\section*{Square-root ingress of water from the edge of a bonded pair}

Two flat oxide surfaces are separated by a uniform gap $h$ that is at first free of liquid. Water enters from a straight edge and has reached the depth $x$ after the time $t$. The line to be annotated is
\begin{equation}
x(t)=\sqrt{\frac{h\,\gamma\cos\theta}{3\eta}\,t},
\label{eq:main}
\end{equation}
with surface tension $\gamma$, contact angle $\theta<90^\circ$ measured through the liquid, and viscosity $\eta$. The comments below derive it, and then replace the wet edge by an edge in humid air.

\paragraph{1. Premises and coordinates.}
The coordinate $\xi$ runs inward from the edge at $\xi=0$, and $y$ runs across the gap from $-h/2$ to $h/2$. Nothing varies along the edge. The premises are:
\begin{itemize}
\item The walls are rigid, parallel and impermeable.
\item The liquid is an incompressible Newtonian continuum with constant $\eta$, $\gamma$ and $\theta$. It does not slip at the walls, does not cavitate, and feels no gravity.
\item The wetted depth is much larger than $h$. Extra pressure losses at the mouth and at the front, which occupy lengths of order $h$, are left out.
\item Inertia is left out; comment 7 derives the condition for this.
\item No water evaporates or condenses at the inner front.
\item The gas ahead of the front has a uniform pressure $p_g$ between zero and the outside air pressure $p_0$.
\end{itemize}
The liquid pressure is $p_m$ at the mouth and $p_f$ just behind the front. The drive is defined as $\Delta p=p_m-p_f$.

\paragraph{2. Why the pressure falls linearly.}
Away from the two ends the velocity points along $\xi$. Incompressibility then gives $\partial u/\partial\xi=0$, so $u$ depends on $y$ alone at a given time. The $y$ component of the momentum balance gives $\partial p/\partial y=0$, and the $\xi$ component is
\begin{equation}
\eta\,\frac{d^2u}{dy^2}=\frac{dp}{d\xi}.
\label{eq:stokes}
\end{equation}
The left side depends on $y$ and the right side on $\xi$, so both equal one constant. The pressure drops by $\Delta p$ over the length $x$, which fixes this constant as $-\Delta p/x$. Two integrations with $u(\pm h/2)=0$ give
\begin{equation}
u(y)=\frac{\Delta p}{2\eta x}\left(\frac{h^2}{4}-y^2\right).
\label{eq:profile}
\end{equation}
The mean over the gap follows from $\int_{-h/2}^{h/2}(h^2/4-y^2)\,dy=h^3/6$:
\begin{equation}
U=\frac1h\int_{-h/2}^{h/2}u\,dy=\frac{h^2\,\Delta p}{12\,\eta\,x}.
\label{eq:mean}
\end{equation}

\paragraph{3. Which velocity moves the front.}
Equation (\ref{eq:profile}) offers several candidates: the velocity is zero at the walls and $\tfrac32U$ in the middle. Volume decides between them. Let $x$ be the liquid volume per unit length of edge, divided by $h$. Liquid enters at the rate $hU$ per unit length of edge, hence
\begin{equation}
\frac{dx}{dt}=U.
\label{eq:kin}
\end{equation}
With constant $\theta$ the meniscus keeps its shape, so every point of it advances at this same velocity. Liquid in the middle of the gap moves faster than the front, catches up with it, and is turned towards the walls.

The contact lines also advance at $U$, although the liquid at the walls is at rest by the no-slip premise. The two statements conflict at the contact lines. The no-slip premise is therefore applied to the column behind the front, and slip is admitted in the end region whose pressure loss was left out in comment 1.

\paragraph{4. The factor 2 in the capillary pressure.}
The gas pressure and the liquid pressure are each taken as uniform next to the meniscus. The Young--Laplace law then requires constant curvature. Since nothing varies along the edge, the meniscus is a circular arc of some radius $r$ in the $(\xi,y)$ plane, with its centre on the gas side:
\begin{equation}
\xi_{\rm men}(y)=\xi_c-\sqrt{r^2-y^2}.
\end{equation}
At the wall $y=h/2$ its tangent must make the angle $\theta$ with the wall, so
\begin{equation}
\cot\theta=\left.\frac{d\xi_{\rm men}}{dy}\right|_{h/2}
=\frac{h/2}{\sqrt{r^2-h^2/4}}
\quad\Longrightarrow\quad r=\frac{h}{2\cos\theta}.
\end{equation}
One principal curvature is $1/r$ and the other is zero. The pressure is lower on the convex side of the arc, which is the liquid side:
\begin{equation}
p_f=p_g-p_c,\qquad p_c=\frac{\gamma}{r}=\frac{2\gamma\cos\theta}{h}.
\label{eq:pc}
\end{equation}

\paragraph{5. What ``negligible gas pressure'' has to mean.}
Inserting (\ref{eq:pc}) into the definition of the drive gives
\begin{equation}
\Delta p=p_c+(p_m-p_g).
\label{eq:drive}
\end{equation}
Let the edge be covered by water with a flat outer surface, so that $p_m=p_0$. The bracket then lies between $0$ and $p_0$. Even a perfectly evacuated gap leaves a term here, namely the push of the outside air. The condition for dropping the bracket is thus $p_0\ll p_c$, whatever value $p_g$ takes in its allowed range. Under this condition $\Delta p=p_c$.

\paragraph{6. Integration through a singular start.}
Equations (\ref{eq:mean}) and (\ref{eq:kin}) combine to
\begin{equation}
x\,\frac{dx}{dt}=\frac{h^2\,\Delta p}{12\,\eta}.
\label{eq:ode}
\end{equation}
At $x=0$ this assigns no finite velocity. The square of the depth has no such defect, because $x\,dx/dt=\tfrac12\,d(x^2)/dt$. Starting from a small depth $x_0>0$ at $t=0$ with constant drive,
\begin{equation}
x^2=x_0^2+\frac{h^2\,\Delta p}{6\,\eta}\,t .
\label{eq:general}
\end{equation}
The limit $x_0\to0$ exists at every $t$. With $\Delta p=p_c=2\gamma\cos\theta/h$ it becomes
\begin{equation}
x^2=\frac{h^2}{6\eta}\,\frac{2\gamma\cos\theta}{h}\,t=\frac{h\,\gamma\cos\theta}{3\eta}\,t ,
\end{equation}
which is (\ref{eq:main}). The $3$ is the $12$ of the slit flow, divided by the $2$ of the two walls and by the $2$ from integrating $x\,dx$.

Equation (\ref{eq:general}) also bounds the effect of the dropped bracket. If $p_g$ changes with time, $\Delta p\,t$ is replaced by $\int_0^t\Delta p\,dt'$, which lies between $p_ct$ and $(p_c+p_0)t$. The true depth therefore exceeds (\ref{eq:main}) by a factor of at most $\sqrt{1+p_0/p_c}\le1+p_0/(2p_c)$.

An energy balance checks the factors. When the front advances by $dx$, an area $2\,dx$ of dry wall per unit length of edge becomes wet. By Young's law this releases the energy $2\gamma\cos\theta\,dx$. The heat produced by viscosity per unit time and unit length of edge is
\begin{equation}
x\int_{-h/2}^{h/2}\eta\left(\frac{du}{dy}\right)^2dy=\frac{12\,\eta\,x\,U^2}{h}=h\,\Delta p\,U .
\end{equation}
For $\Delta p=p_c$ the right side is $2\gamma\cos\theta\,U$, equal to the power released by wetting.

\paragraph{7. When inertia may be left out.}
With density $\rho$ and $G(t)=\Delta p/x$ the momentum balance reads
\begin{equation}
\rho\,\frac{\partial u}{\partial t}=G(t)+\eta\,\frac{\partial^2u}{\partial y^2}.
\end{equation}
The convective term is absent because $u$ does not vary along $\xi$. Write $u=u_q+w$, where $u_q$ is the profile (\ref{eq:profile}). Then
\begin{equation}
\rho\,\frac{\partial w}{\partial t}=\eta\,\frac{\partial^2w}{\partial y^2}-\rho\,\frac{\partial u_q}{\partial t},
\qquad w(\pm h/2)=0 .
\end{equation}
Without the last term the slowest symmetric solution is $\cos(\pi y/h)\,e^{-t/\tau}$ with
\begin{equation}
\tau=\frac{\rho h^2}{\pi^2\eta}.
\label{eq:tau}
\end{equation}
On the square-root law $G\propto t^{-1/2}$, so $\partial u_q/\partial t=-u_q/(2t)$. If $a$ is the amplitude of this mode in $u_q$, its amplitude $b$ in $w$ obeys $db/dt=-b/\tau+a/(2t)$. For $t\gg\tau$ this gives $b\simeq a\,\tau/(2t)$ to leading order. The higher modes decay faster and follow more closely. The condition for leaving out inertia is thus $t\gg\tau$.

\paragraph{8. An edge in humid air is not a wet edge.}
Suppose now that the mouth holds condensed water in equilibrium with vapour of relative humidity $s<1$, and that exchange with the air is fast enough to maintain this equilibrium during the flow. Treat the vapour as an ideal gas with partial pressure $s\,p_{\rm sat}$, and the liquid as incompressible with molar volume $V_m$. Both phases have the same chemical potential $\mu_{\rm sat}$ at the saturation pressure $p_{\rm sat}$. Integrating $d\mu=V_m\,dp$ for the liquid and $d\mu=RT\,d\ln p$ for the vapour, and equating the results, gives
\begin{equation}
\mu_{\rm sat}+V_m(p_m-p_{\rm sat})=\mu_{\rm sat}+RT\ln s
\quad\Longrightarrow\quad
p_m=p_{\rm sat}+\frac{RT}{V_m}\ln s .
\label{eq:kelvin}
\end{equation}
Since $\ln s<0$, the air holds back the liquid at the mouth. Equation (\ref{eq:drive}) becomes
\begin{equation}
\Delta p=\Delta p_s+(p_{\rm sat}-p_g),\qquad
\Delta p_s=p_c+\frac{RT}{V_m}\ln s .
\label{eq:dps}
\end{equation}
Below the boiling point $p_{\rm sat}\le p_0$, so the bracket is at most $p_0$ in magnitude. It is dropped under the condition $p_0\ll\Delta p_s$. Because $|\sqrt{1+v}-1|\le|v|$ for $v\ge-1$, this changes the depth by a fraction of at most $p_0/\Delta p_s$. Equation (\ref{eq:general}) with $x_0\to0$ then gives
\begin{equation}
x_s(t)=\sqrt{\frac{h\,\gamma\cos\theta}{3\eta}\,t}\;
\sqrt{1+\frac{h\,RT\ln s}{2\,V_m\,\gamma\cos\theta}} .
\label{eq:humid}
\end{equation}
The exponent of $t$ is unchanged, and for $s\to1$ equation (\ref{eq:main}) returns.

The second root is real and positive if
\begin{equation}
s>s^*=\exp\left(-\frac{2\,V_m\,\gamma\cos\theta}{h\,RT}\right).
\label{eq:threshold}
\end{equation}
Below $s^*$ the drive $\Delta p_s$ is negative and the model gives no ingress. At fixed $s<1$ the same limit is an upper bound on the gap,
\begin{equation}
h<h_K=\frac{2\,V_m\,\gamma\cos\theta}{RT\,|\ln s|}.
\end{equation}
In terms of $h_K$, equation (\ref{eq:humid}) reads
\begin{equation}
x_s^2=\frac{\gamma\cos\theta\,t}{3\eta}\,h\left(1-\frac{h}{h_K}\right).
\end{equation}
Its derivative with respect to $h$ vanishes at $h=h_K/2$, where the depth is largest. A wider gap speeds up ingress below $h_K/2$ and slows it down above.

\paragraph{9. Using the straight-edge law on a round wafer.}
Let the pair be a disc of radius $R_w$, with the front at radius $r_f=R_w-x$. Volume conservation makes the inward mean velocity proportional to $1/r$. For a radial velocity $A(y)/r$ the viscous terms containing radial derivatives cancel,
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d}{dr}\frac1r\right)-\frac1{r^3}=0 ,
\end{equation}
so the parabolic profile and (\ref{eq:mean}) hold locally, with $\Delta p/x$ replaced by $dp/dr$. The curvature of the front in the wafer plane, of order $1/r_f$, is left out beside $2\cos\theta/h$. If $U_f=-dr_f/dt$ is the mean velocity at the front, the mean velocity at $r$ is $U_fr_f/r$, and integration of $dp/dr$ from $r_f$ to $R_w$ gives
\begin{equation}
\Delta p=\frac{12\,\eta}{h^2}\,U_f\,r_f\ln\frac{R_w}{r_f}.
\end{equation}
Separating variables and setting $\varepsilon=x/R_w$,
\begin{equation}
\frac{h^2\Delta p\,t}{12\,\eta R_w^2}
=\frac{1-(1-\varepsilon)^2}{4}+\frac{(1-\varepsilon)^2}{2}\ln(1-\varepsilon)
=\frac{\varepsilon^2}{2}-\frac{\varepsilon^3}{6}+O(\varepsilon^4).
\label{eq:round}
\end{equation}
The left side equals $x_{\rm str}^2/(2R_w^2)$, where $x_{\rm str}$ is the straight-edge depth for the same drive. To first order in $x_{\rm str}/R_w$,
\begin{equation}
x=x_{\rm str}\left(1+\frac{x_{\rm str}}{6R_w}\right).
\end{equation}
The round edge is ahead because the front becomes shorter as it moves inward.

\paragraph{10. Numerical illustration: oxide wafers in humid air.}
A bonded pair of radius 150~mm with an effective gap of 0.5~nm is stored for 3600~s at 295~K, relative humidity 0.6 and air pressure 100~kPa. The liquid is a model of water with assumed parameters: surface tension 0.07~N/m, viscosity 0.001~Pa\,s, $\cos\theta=$~0.9, molar volume 18~cm$^3$/mol and density 1000~kg/m$^3$. The results are those of this model.

The capillary pressure (\ref{eq:pc}) is 252~MPa. The humidity term in (\ref{eq:dps}) is −69.6~MPa, which leaves a drive $\Delta p_s$ of 182~MPa. The threshold humidity (\ref{eq:threshold}) is 0.157, below the storage humidity, so water enters.

For a wet straight edge, equation (\ref{eq:main}) gives a depth of 6.15~mm. For the edge in humid air, equation (\ref{eq:humid}) gives
\begin{center}
$x_s=$ 5.23~mm.
\end{center}
The full relation (\ref{eq:round}) for the round wafer gives 5.262~mm, against 5.231~mm for the straight edge.

In humid air the depth first rises with the gap, peaks at $h_K/2$ and returns to zero at $h_K$, whereas at a wet edge it keeps rising. The curves show the straight-edge depth after 3600~s at 295~K for three relative humidities $s$ and for the wet edge, with the liquid parameters given above; zero depth beyond $h_K$ means no ingress. Higher humidity moves the peak to wider gaps and greater depths.

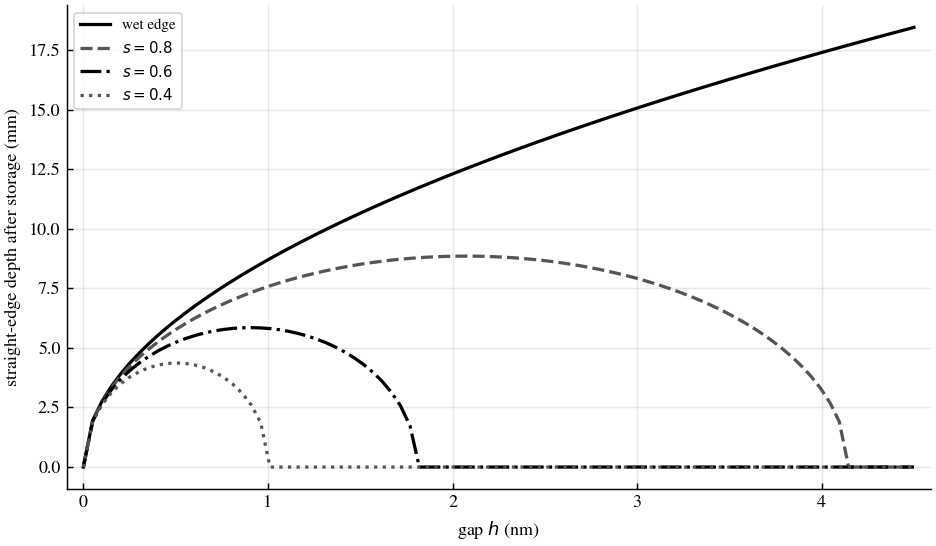

The conditions used are met within the model. The ratio $p_0/\Delta p_s$, which bounds the fractional effect of the dropped gas and saturation pressures, is 5.5 × 10⁻⁴. The ratio $h/x_s$ is 9.6 × 10⁻⁸, and $\tau/t$ from (\ref{eq:tau}) is 7.0 × 10⁻¹⁸. At constant conditions, four times the storage time doubles the straight-edge depth.